# Two opposite exponents from one trap level and one mode

I want the growth law $N\propto t^n$ of the density of broken interface bonds under constant stress, when the released atomic hydrogen moves by multiple trapping. I first solve a model with one mobile state, one trap level and one spatial mode. Then I solve the problem with the whole band of traps and compare exponents and amplitudes.

## Premises

The interface lies at $x=0$, and a model gate dielectric fills $x>0$ with no outer boundary. Stress starts at $t=0$, with no broken bonds and no hydrogen in the dielectric. The hydrogen is neutral and atomic, and it forms no molecules.

I write $m(x,t)$ for the volume density of mobile hydrogen and $h(x,t)$ for that of all hydrogen, mobile and trapped. Their values at $x=0$ are $m_0$ and $h_0$. Mobile atoms diffuse with coefficient $D$, trapped atoms stay where they are, and each broken bond has put one atom into the dielectric:

$$\frac{\partial h}{\partial t}=D\frac{\partial^2 m}{\partial x^2},\qquad N(t)=\int_0^\infty h\,dx. \tag{1}$$

The interface has $N_b$ bonds per area. They break with rate constant $k_f$ and are repassivated with rate constant $k_r$ by hydrogen of density $c$:

$$\frac{dN}{dt}=k_f\,(N_b-N)-k_r\,N c. \tag{2}$$

I work in the regime $N\ll N_b$ and $dN/dt\ll k_fN_b$. There Eq. (2) becomes the quasi-equilibrium condition

$$N c=K,\qquad K=\frac{k_fN_b}{k_r}. \tag{3}$$

I consider two rules for $c$:

- **Rule h:** all hydrogen at the interface can repassivate bonds, so $c=h_0$.
- **Rule m:** only mobile hydrogen can, so $c=m_0$.

The rule decides which density enters the reverse rate. Under both rules the net exchange with the interface is a boundary flux of mobile hydrogen.

The traps are uniform in space. Their depth $E\ge0$ is measured down from the mobile state and has the normalised distribution

$$g(E)=\frac{1}{k_BT_0}\,e^{-E/k_BT_0}.$$

A mobile atom is captured at the total rate $\gamma$, by a trap whose depth is drawn from $g$. The traps stay far from full, so $\gamma$ is constant. A trapped atom is released at the rate $\nu e^{-E/k_BT}$. The dispersion parameter is $a=T/T_0$, and I take $0<a<1$ until the last section.

## The band reduced to one level

At time $t$ the traps whose release time equals $t$ lie at the demarcation depth $E_d=k_BT\ln\nu t$. The fraction of traps deeper than this is

$$\int_{E_d}^\infty g\,dE=e^{-E_d/k_BT_0}=(\nu t)^{-a}. \tag{4}$$

Three assumptions define my small model.

1. A trap deeper than $E_d$ still holds what it has captured since $t=0$, and a shallower trap is empty.
2. Mobile atoms carry the flux, but their share of the stored hydrogen $h$ is dropped.
3. The factor $(\nu t)^{-a}$ is used for all $t>0$, and I read the results at $\nu t\gg1$.

The number of captures per volume up to time $t$ is $\gamma w$, where $w$ is the time integral of the mobile density. By Eq. (4) the hydrogen still held is

$$h=\gamma\,(\nu t)^{-a}\,w,\qquad w(x,t)=\int_0^t m(x,t')\,dt'. \tag{5}$$

Differentiating Eq. (5) in time gives

$$\frac{\partial h}{\partial t}=\gamma(\nu t)^{-a}\,m-\frac{a}{t}\,h.$$

This is the rate equation of a single trap level with capture rate $\gamma(\nu t)^{-a}$ and release rate $a/t$. Both rates fall as the demarcation depth sinks. The band has thus become one moving level, and the state of the model consists of the two populations $m$ and $h$.

## One spatial mode

I integrate the first of Eqs. (1) over time at fixed $x>0$. The dielectric starts empty, so $h=D\,\partial^2w/\partial x^2$. With Eq. (5) this becomes an ordinary differential equation in $x$, with time as a parameter:

$$\frac{\partial^2w}{\partial x^2}=\frac{w}{\ell^2},\qquad \ell(t)=\sqrt{\frac{D}{\gamma}}\;(\nu t)^{a/2}. \tag{6}$$

Of its two solutions, one grows with $x$ and would hold an infinite amount of hydrogen. The other is

$$w=w_0(t)\,e^{-x/\ell},\qquad h=\frac{D\,w_0}{\ell^2}\,e^{-x/\ell}.$$

So the single mode follows from the model and needs no further assumption. Its width $\ell$ is the same under both rules, because the boundary condition has not yet been used. Integrating $h$ over $x$ gives the relations that I need at the interface:

$$N=\ell\,h_0=\frac{D\,w_0}{\ell},\qquad m_0=\frac{dw_0}{dt}. \tag{7}$$

One unknown function is left, the amplitude $w_0(t)$, and Eq. (3) fixes it.

## The two solutions

**Rule h.** From Eq. (7), $h_0=N/\ell$. The condition $Nh_0=K$ is then algebraic:

$$N_h^2=K\,\ell(t),\qquad n_h=\frac a4. \tag{8}$$

**Rule m.** The condition $Nm_0=K$ reads

$$w_0\,\frac{dw_0}{dt}=\frac{K}{D}\,\ell(t).$$

I integrate from $w_0(0)=0$, using $\int_0^t\ell\,dt'=\ell\,t/(1+a/2)$, and find $w_0^2=\frac{2}{1+a/2}\,\frac{K\ell\,t}{D}$. Equation (7) turns this into

$$N_m^2=\frac{4}{2+a}\,\frac{K D\,t}{\ell(t)},\qquad n_m=\frac12-\frac a4. \tag{9}$$

Both results are pure power laws of the small model. The width stands in the numerator of Eq. (8) and in the denominator of Eq. (9), so it cancels from the product $N_hN_m$. Therefore

$$n_h+n_m=\frac12,\qquad \frac{dn_h}{dT}=-\frac{dn_m}{dT}=\frac14\,\frac{1}{T_0}. \tag{10}$$

The two exponents are mirror images about $1/4$. For $0<a<1$ they fill the separate ranges $0<n_h<1/4$ and $1/4<n_m<1/2$, and both formulas give $1/4$ at $a=1$. Within this model one measured exponent therefore identifies both the rule and $a$.

### Where the opposite signs come from

For either solution Eq. (7) gives $w_0\propto t^{\,n+a/2}$. Taking $m=\partial w/\partial t$ and dividing by $h=Dw/\ell^2$, I get

$$\frac mh=\left(n+\frac a2+\frac{a\,x}{2\ell}\right)\frac{\ell^2}{Dt},\qquad \frac{\ell^2}{Dt}=\frac{\nu}{\gamma}\,(\nu t)^{a-1}. \tag{11}$$

The mobile density is positive everywhere, and at the interface its share falls as $t^{a-1}$. Equations (3) and (7) put both rules into one form:

$$N^2=K\,\ell\,\frac{h_0}{c}.$$

Under rule h the last factor is 1. The hydrogen lowers its density at the interface by spreading, and a smaller $a$ means a smaller exponent of spreading. That gives $a/4$.

Under rule m the last factor grows as $t^{1-a}$, because atoms that sink into deeper traps are withdrawn from the reverse reaction without having to move away. This adds $(1-a)/2$ to the exponent:

$$n_m=\frac a4+\frac{1-a}{2}.$$

When $a$ decreases, the second term gains twice as much as the first loses, which reverses the trend.

Equation (11) also tests assumption 2. The mean of $x$ over the profile $h$ is $\ell$, so the mobile hydrogen, relative to the stored hydrogen, amounts to

$$f=\frac1N\int_0^\infty m\,dx=(n+a)\,\frac{\nu}{\gamma}\,(\nu t)^{a-1}. \tag{12}$$

For $a<1$ this tends to zero at long times, consistently with the assumption.

## Numbers at two temperatures

I take stress at 300 K and at 400 K. The following are assumed parameters of the model, the same at both temperatures:

- trap band: $T_0$ = 600 K;
- release prefactor: $\nu$ = 10⁸ s⁻¹;
- capture rate: $\gamma$ = 10⁸ s⁻¹;
- diffusion coefficient of mobile atoms: $D$ = 10⁻⁷ cm²/s.

They give $\sqrt{D/\gamma}$ = 0.316 nm. The exponents depend on $T/T_0$ and on none of the other parameters:

| $T$ (K) | $a$ | $n_h$ | $n_m$ |
|---|---|---|---|
| 300 | 0.500 | 0.125 | 0.375 |
| 400 | 0.667 | 0.167 | 0.333 |

Heating raises $n_h$ by 0.0417 and lowers $n_m$ by the same amount, as Eq. (10) requires.

For the amplitudes I let both rules reproduce one assumed reference point, $N$ = 10¹⁰ cm⁻² after $t_1$ = 1 s at 300 K. Equations (8) and (9) then require $K$ = 3.16 × 10²⁵ cm⁻⁵ under rule h and $K$ = 1.98 × 10²¹ cm⁻⁵ under rule m. I assume that each $K$ keeps its value at the higher temperature, so that temperature acts through $a$ alone.

| $T$ (K) | $t$ (s) | $E_d$ (eV) | $\ell$ (nm) | $N_h$ (cm⁻²) | $N_m$ (cm⁻²) |
|---|---|---|---|---|---|
| 300 | 1 | 0.476 | 31.6 | 1.00 × 10¹⁰ | 1.00 × 10¹⁰ |
| 300 | 10⁴ | 0.714 | 316 | 3.16 × 10¹⁰ | 3.16 × 10¹¹ |
| 400 | 1 | 0.635 | 147 | 2.15 × 10¹⁰ | 4.49 × 10⁹ |
| 400 | 10⁴ | 0.952 | 3160 | 1.00 × 10¹¹ | 9.68 × 10¹⁰ |

At both times the hotter model has more broken bonds under rule h and fewer under rule m. This trend of the amplitudes rests on my holding $K$, $D$, $\gamma$ and $\nu$ fixed. The trend of the exponents does not, since none of these four enters $n$.

For a lifetime I assume a failure level $N_f$ = 10¹¹ cm⁻². A power law reaches it at

$$t_f=t_1\left[\frac{N_f}{N(t_1)}\right]^{1/n}. \tag{13}$$

At 300 K this gives 1.00 × 10⁸ s under rule h and 464 s under rule m. Two projections through the same reference point thus differ by a factor of 2.15 × 10⁵. At 400 K the lifetimes are 10000 s under rule h and 1.10 × 10⁴ s under rule m.

To check the premises I assume $N_b$ = 10¹³ cm⁻² and $k_f$ = 1 s⁻¹. Over the table and the four lifetimes, $N/N_b$ is at most 3.2 %. The ratio $(dN/dt)/(k_fN_b)=nN/(t\,k_fN_b)$ and the mobile share $f$ both fall with time, so their largest values occur at $t_1$. These are 3.8 × 10⁻⁴ and 0.0022, respectively.

## The whole band

Now I drop the three assumptions of the small model and keep the premises of the first section. An atom captured a time $\tau$ ago is still in its trap with probability $\exp(-\nu\tau e^{-E/k_BT})$. I average this over $g$ with the substitution $u=e^{-E/k_BT}$, which turns $g\,dE$ into $a\,u^{a-1}du$:

$$S(\tau)=a\int_0^1u^{a-1}e^{-\nu\tau u}\,du\;\to\;\Gamma(1+a)\,(\nu\tau)^{-a}\qquad(\nu\tau\to\infty).$$

The total density is the mobile density plus the survivors of all earlier captures:

$$h(x,t)=m(x,t)+\gamma\int_0^tS(t-t')\,m(x,t')\,dt'. \tag{14}$$

Comparison with Eq. (5) shows what the small model changed. Besides dropping the first term and the factor $\Gamma(1+a)$, it replaced the time $t-t'$ since capture by the stress time $t$. It kept the power $-a$.

I denote Laplace transforms in time by a tilde, with variable $s$. Equation (14) becomes

$$\tilde h=[1+M(s)]\,\tilde m,\qquad M(s)=\gamma a\int_0^1\frac{u^{a-1}\,du}{s+\nu u}. \tag{15}$$

Extending the integral to infinity gives Euler's integral, which converges for $0<a<1$:

$$M_\infty(s)=B\,\frac{\gamma}{\nu}\left(\frac{\nu}{s}\right)^{1-a},\qquad B=\frac{\pi a}{\sin\pi a}.$$

The added piece is positive, and setting $s=0$ in it shows that it is smaller than $\gamma a/[\nu(1-a)]$. The mobile term 1 enters the difference $1+M-M_\infty$ with the opposite sign, so

$$\left|\frac{1+M}{M_\infty}-1\right|\le\varepsilon=\frac{1}{M_\infty}\max\left\{1,\;\frac{\gamma a}{\nu(1-a)}\right\}.$$

This bound on the error of the kernel vanishes as $s^{1-a}$. At $s=1/t_1$ it is 6.4 × 10⁻⁵ for 300 K and 0.0018 for 400 K. I take the long-time limit, in which $M_\infty$ replaces $1+M$.

The transform of Eq. (1) is $s\tilde h=D\,\partial^2\tilde m/\partial x^2$. Its decaying solution is proportional to $e^{-x/\Lambda}$, with $\Lambda^2=D/[s(1+M)]$. Integration over $x$ gives the counterpart of Eq. (7):

$$\tilde N=\Lambda\,\tilde h_0=\frac{D\,\tilde m_0}{s\,\Lambda}. \tag{16}$$

I write the width of Eq. (6) as $\ell=\lambda t^{a/2}$, with $\lambda=\nu^{a/2}\sqrt{D/\gamma}$. In the long-time limit $\Lambda=\lambda s^{-a/2}/\sqrt B$, which is the width of the small model at $t=1/s$, divided by $\sqrt B$.

I look for a solution $N=At^n$ with $0<n<1$. By Eq. (3), $c=(K/A)\,t^{-n}$, and the two transforms are

$$\tilde N=A\,\Gamma(1+n)\,s^{-1-n},\qquad \tilde c=\frac KA\,\Gamma(1-n)\,s^{\,n-1}.$$

**Rule h.** With $\tilde h_0=\tilde c$, the powers of $s$ in Eq. (16) match if $-1-n=-a/2+n-1$. Hence $n=a/4$, and the coefficients give

$$N_h^2=\frac{\Gamma(1-a/4)}{\sqrt B\;\Gamma(1+a/4)}\;K\,\ell(t). \tag{17}$$

**Rule m.** With $\tilde m_0=\tilde c$, the powers match if $-1-n=(a/2-1)+n-1$. Hence $n=1/2-a/4$, and

$$N_m^2=\frac{\sqrt B\;\Gamma(1/2+a/4)}{\Gamma(3/2-a/4)}\;\frac{KD\,t}{\ell(t)}. \tag{18}$$

## Small model against whole band

Equations (17) and (18) have the same exponents as Eqs. (8) and (9) for every $0<a<1$. They also depend in the same way on $K$, $D$, $\gamma$ and $\nu$. At equal $K$, the band result is the small-model result times a factor $C$ that depends on $a$ and not on time:

$$C_h^2=\frac{\Gamma(1-a/4)}{\sqrt B\;\Gamma(1+a/4)},\qquad C_m^2=\frac{2+a}{4}\,\frac{\sqrt B\;\Gamma(1/2+a/4)}{\Gamma(3/2-a/4)}.$$

By Eq. (13) the lifetime is then multiplied by $C^{-1/n}$.

| $T$ (K) | $C_h$ | $C_m$ | lifetime factor, rule h | lifetime factor, rule m |
|---|---|---|---|---|
| 300 | 0.961 | 1.12 | 1.38 | 0.732 |
| 400 | 0.885 | 1.25 | 2.09 | 0.507 |

At both temperatures the small model overestimates $N_h$ and underestimates $N_m$. If I fit $K$ to the reference point anew with the band formulas, $C$ is absorbed into $K$, and the two models give the same curves and lifetimes at 300 K.

As $a\to0$, $B$ tends to 1 and $\Gamma(1/2)/\Gamma(3/2)=2$, so both factors $C$ tend to 1. In this limit the power $-a$ in the survival probability goes to zero, and the distinction between time since capture and stress time drops out.

## The meeting point and fixed levels

Suppose that $1+M(s)$ tends to a constant $R$ as $s\to0$. Then $h=Rm$ in the long-time limit, and the two rules differ by a constant factor in $K$. Now $\Lambda=\sqrt{D/(Rs)}$, and matching powers in Eq. (16) gives $-1-n=-1/2+n-1$ under either rule. The result is $n=1/4$.

This covers the band with $a>1$, for which Eq. (15) gives $R=1+\gamma a/[\nu(a-1)]$. At $a=1$ itself, Eq. (15) gives $M=(\gamma/\nu)\ln(1+\nu/s)$, a logarithm in place of the power $s^{a-1}$. The constant $B$ diverges there, so the amplitudes (17) and (18) are restricted to $a<1$. The exponents join continuously: both tend to $1/4$ as $a\to1$ from below, and both equal $1/4$ for $a>1$.

The dispersion parameter $a$ alone sets the long-time exponent under each rule, and I plot both exponents against it, with vertical lines at the stress temperatures 300 K and 400 K for $T_0$ = 600 K. As $a$ grows, $n_h$ rises from 0 and $n_m$ falls from $1/2$, as mirror images about $1/4$. They meet at $a=1$, and from there on the exponent no longer tells the two rules apart.

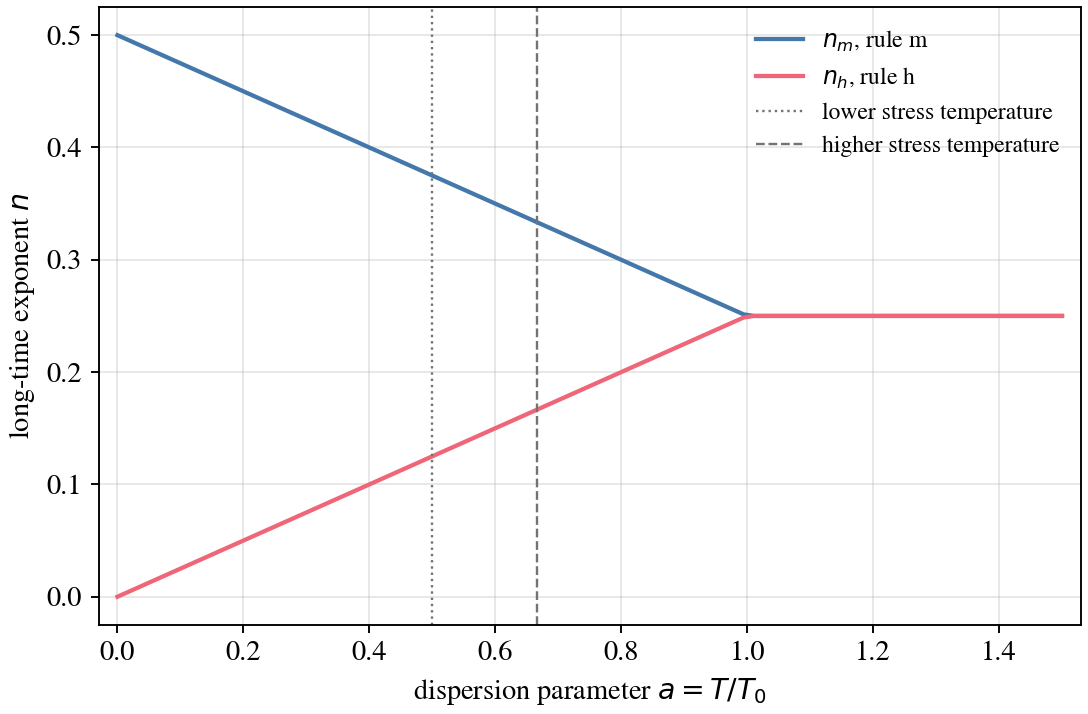

A constant $R$ also results from any finite set of fixed levels with capture rates $\gamma_j$ and release rates $r_j>0$, because

$$M(s)=\sum_j\frac{\gamma_j}{s+r_j}\;\to\;\sum_j\frac{\gamma_j}{r_j}\qquad(s\to0).$$

A finite set of fixed levels with $r_j>0$ therefore gives the long-time exponent $1/4$ under both rules. With no trap level at all, $h=m$ and the rules coincide. To keep the exponents apart at long times with finitely many levels that all release their atoms ($r_j>0$), I need a mobile state and at least one level whose rates change with time. The model of Eq. (5) has that minimum, and it gives $n_h=a/4$ and $n_m=1/2-a/4$.